Regeneration rate of a thyristor memory cell from charge control

A p-n-p-n memory cell turns on because each of its two inner layers is the base of one transistor and the collector of the other. The growth rate s of the stored charge is the larger root of

(s + 1/T₁)(s + 1/T₂) = 1/(t₁t₂),

where T₁, T₂ are the lifetimes and t₁, t₂ the transit times of the two bases. The root is positive exactly when (T₁/t₁)(T₂/t₂) > 1, and it tends to 1/√(t₁t₂) when both lifetimes become long. The derivation below starts from the charge balance of each base. A diffusion calculation then shows what the use of constant transit times does to the rate.

1. Structure, signs and premises

The layers are, in order, the p-type anode, the n-base, the p-base and the n-type cathode. The anode, n-base and p-base form a pnp transistor, index 1. The cathode, p-base and n-base form an npn transistor, index 2. The junction between the two bases is the centre junction, and it is the collector junction of both transistors.

Q₁ is the magnitude of the excess hole charge in the n-base. Q₂ is the magnitude of the excess electron charge in the p-base. All currents are counted positive in the direction from anode to cathode. The symbol t without an index is time.

The premises are:

(a) Each base is quasi-neutral. The excess majority charge therefore equals the excess minority charge in magnitude: Q₁ in the n-base and Q₂ in the p-base.

(b) Excess carriers in base k recombine at the rate Qₖ/Tₖ, with constant Tₖ. Majority carriers are not injected from a base into its emitter.

(c) The centre junction stays reverse biased and collects minority carriers from both sides. The collector current of transistor k is Qₖ/tₖ, with constant tₖ.

(d) Carriers cross the space-charge layers without delay. The charge needed to change the widths of these layers is left out, and so are thermal generation and avalanche multiplication in the centre junction.

(e) The trigger pulse has ended, and the gate supplies no current to either base.

2. The two charge balances

Consider the holes in the p-base. They are majority carriers there, and by premise (a) their excess charge is Q₂. They arrive as the collector current of the pnp transistor, Q₁/t₁. They are lost by recombination at the rate Q₂/T₂. By premises (b) and (e) there is no other path. Conservation of holes gives

dQ₂/dt = Q₁/t₁ − Q₂/T₂.  (1)

Consider next the electrons in the n-base, whose excess charge is Q₁. They arrive as the collector current of the npn transistor, Q₂/t₂, and recombine at the rate Q₁/T₁. Hence

dQ₁/dt = Q₂/t₂ − Q₁/T₁.  (2)

The terminal currents confirm the bookkeeping. The anode injects the holes that reach the collector, the holes that recombine and the holes that add to the stored charge:

I(anode) = Q₁/t₁ + Q₁/T₁ + dQ₁/dt = Q₁/t₁ + Q₂/t₂,

where the last step uses (2). In the same way, with (1),

I(cathode) = Q₂/t₂ + Q₂/T₂ + dQ₂/dt = Q₂/t₂ + Q₁/t₁.

The two currents are equal, as they must be when the gate carries no current.

3. The equation for the growth rate

Equations (1) and (2) are linear with constant coefficients. Insert Q₁ = A₁ exp(st) and Q₂ = A₂ exp(st), and divide by the exponential:

(s + 1/T₁) A₁ = A₂/t₂,
(s + 1/T₂) A₂ = A₁/t₁.  (3)

If one amplitude is zero, the other is zero too. A mode with charge therefore has both amplitudes different from zero. Multiplying the two lines and dividing by A₁A₂ gives

(s + 1/T₁)(s + 1/T₂) = 1/(t₁t₂).  (4)

For shorter formulas, write a = 1/T₁, b = 1/T₂ and g = 1/√(t₁t₂). Equation (4) becomes

s² + (a + b)s + ab − g² = 0,

with the roots

s₊ = −(a + b)/2 + √[(a − b)²/4 + g²],
s₋ = −(a + b)/2 − √[(a − b)²/4 + g²].  (5)

The expression under the root is positive, so both roots are real and different. The charges do not oscillate.

4. The condition for growth

The sum of the roots is −(a + b), which is negative. The smaller root s₋ is therefore negative. The product of the roots is

s₊s₋ = ab − g².

Since s₋ < 0, the root s₊ is positive exactly when this product is negative, that is, when ab < g². In the original quantities,

s₊ > 0 exactly when (T₁/t₁)(T₂/t₂) > 1.  (6)

The ratio βₖ = Tₖ/tₖ is the static common-emitter gain of transistor k: in a steady state the collector current is Qₖ/tₖ and the base current is Qₖ/Tₖ. Condition (6) thus says that the loop gain β₁β₂ exceeds one.

The same condition can be written with the common-base gains αₖ = βₖ/(1 + βₖ). Putting the terms over a common denominator gives

α₁ + α₂ − 1 = (β₁β₂ − 1)/[(1 + β₁)(1 + β₂)].

The denominator is positive, so β₁β₂ > 1 and α₁ + α₂ > 1 are the same statement.

5. Which initial charges grow

The first line of (3) fixes the shape of a mode: A₂/A₁ = t₂(s + a). For the root s₊,

s₊ + a = (a − b)/2 + √[(a − b)²/4 + g²] > 0,

because the square root is larger than |a − b|/2. Both charges then have the same sign, and they rise together when (6) holds.

To find how strongly an initial state excites this mode, form the combination

P = (s₊ + b)Q₁ + Q₂/t₂.

Its derivative follows from (1) and (2):

dP/dt = [g² − a(s₊ + b)]Q₁ + s₊Q₂/t₂.

By (4), g² = (s₊ + a)(s₊ + b), so the bracket equals s₊(s₊ + b). Therefore

dP/dt = s₊P, and P(t) = P(0) exp(s₊t).  (7)

Exchanging a and b in the inequality above shows that s₊ + b is positive as well. Both weights in P are positive, so P(0) > 0 for any initial charges that are not negative and not both zero. When (6) holds, every such state regenerates.

This has a consequence for data retention. A stored off state with Q₁ = Q₂ = 0 returns to zero after a small disturbance when β₁β₂ < 1 for the lifetimes and transit times that apply near zero charge. The on-transition described by s₊ > 0 belongs to a range of charge in which β₁β₂ > 1. Within that range the present model takes the four times as constant.

6. Response to a trigger pulse

Let a short gate pulse leave the charge q₀ in the p-base and none in the n-base. The initial values are Q₁(0) = 0 and Q₂(0) = q₀. Equation (2) then gives dQ₁/dt = q₀/t₂ at t = 0. The combination of exp(s₊t) and exp(s₋t) with these initial data is

Q₁(t) = (q₀/t₂)[exp(s₊t) − exp(s₋t)]/(s₊ − s₋).

Solving (2) for Q₂ = t₂(dQ₁/dt + aQ₁) gives

Q₂(t) = q₀[(s₊ + a)exp(s₊t) − (s₋ + a)exp(s₋t)]/(s₊ − s₋).  (8)

At t = 0 this equals q₀, as required. Equation (1) gives the initial slope dQ₂/dt = −q₀/T₂. The triggered charge first falls, since the n-base has not yet been filled and returns no current. If (6) holds, the term with s₊ later takes over and Q₂ rises.

7. The limit of long lifetimes

For finite lifetimes and s₊ > 0, both factors on the left of (4) are larger than s₊. Hence s₊² < g², or s₊ < g. In (5) the square root is at least g. Together,

g − (a + b)/2 ≤ s₊ < g.  (9)

When T₁ and T₂ go to infinity, a and b go to zero and the two bounds meet:

s₊ → g = 1/√(t₁t₂).  (10)

The limit is approached from below. With long lifetimes the speed is set by the geometric mean of the transit times. Shortening one transit time by a factor of four doubles the limiting rate.

8. What constant transit times do to the rate

Premise (c) ties the collector current to the total base charge by a constant. For a uniformly doped base of width W at low injection, with diffusion coefficient D and no electric field acting on the minority carriers, a linear carrier profile gives this constant. With carrier density n₀ at the emitter edge, zero density at the collector edge, area A and elementary charge q, the charge is qAn₀W/2 and the current is qADn₀/W. Their ratio is the transit time

t = W²/(2D).  (11)

During regeneration the profile is not linear. Let the minority density n(x,t) obey

∂n/∂t = D ∂²n/∂x² − n/T,

with n = 0 at the collector edge x = W. A mode that grows as exp(st), with s + 1/T > 0, has the profile

n = n₀ exp(st) sinh[κ(W − x)]/sinh(κW), κ² = (s + 1/T)/D.

Integration over the base gives the charge, and the slope at x = W gives the collector current:

Q = qAn₀ exp(st)[cosh(κW) − 1]/[κ sinh(κW)],
I(collector) = qADκn₀ exp(st)/sinh(κW).

The majority current needed by the base is dQ/dt + Q/T = (s + 1/T)Q = Dκ²Q. Dividing it by the collector current gives

I(base)/I(collector) = cosh(κW) − 1.

In the cell, the base current of each transistor is the collector current of the other. The product of the two ratios is therefore one:

[cosh(y₁) − 1][cosh(y₂) − 1] = 1, yₖ = √[2tₖ(s + 1/Tₖ)].  (12)

Here yₖ = κₖWₖ, written with the transit time (11). Replacing cosh(y) − 1 by the first term of its series, y²/2, turns (12) back into (4). But (4) itself demands that the product of y₁²/2 and y₂²/2 be one, so the two cannot both be small. The constant transit time is thus a modelling premise for the regenerating cell, and (12) measures its effect.

The left side of (12) increases with s from zero to infinity once s exceeds the larger of −1/T₁ and −1/T₂. There is exactly one root in this range; call it s_d. All terms of the series of cosh are positive, so cosh(y) − 1 > y²/2 for y > 0. At s = s₊ the left side of (12) is therefore already above one, and

s_d < s₊.

The diffusion rate is positive exactly when the left side of (12) at s = 0 is below one. Condition (6) is then necessary for growth, but it does not suffice in the diffusion model.

For equal transit times t and long lifetimes, (12) reduces to cosh(y) = 2. This gives s_d = (arcosh 2)²/(2t), which is 0.867 times the charge-control limit 1/t.

The common lifetime T₁ = T₂ is varied in the figure, which shows s₊ and s_d with both transit times held at 1 ns. Charge control predicts growth for lifetimes above 1 ns, diffusion only above 1.15 ns. For long lifetimes both rates level off, but s_d stays below s₊.

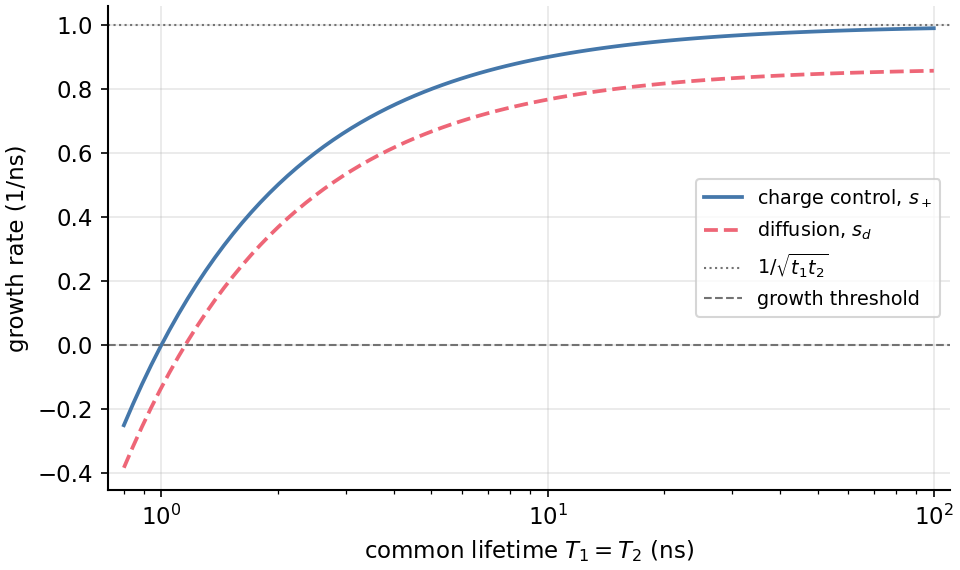

9. Numerical illustration

Take a model cell with transit times t₁ = 1 ns and t₂ = 1 ns. The lifetimes are assumed to be T₁ = 10 ns and T₂ = 5 ns. The diffusion coefficients are assumed to be D₁ = 8 cm²/s for holes in the n-base and D₂ = 20 cm²/s for electrons in the p-base. By (11) the base widths are 1260 nm and 2000 nm.

The loop gain is β₁β₂ = 50, which is above one, so the charge grows. Equation (5) gives

s₊ = 0.851 per ns,
s₋ = −1.15 per ns.

The charge-control rate corresponds to an e-folding time 1/s₊ of 1.17 ns. The long-lifetime limit (10) is 1 per ns, and s₊ lies below it, as (9) requires. After a trigger pulse that fills the p-base alone, (8) gives a time of 3.58 ns until Q₂ reaches ten times its initial value.

The diffusion equation (12) gives s_d = 0.718 per ns for the same times, or 0.844 of the charge-control rate. Its e-folding time is 1.39 ns. These values belong to the model cell with the assumed lifetimes.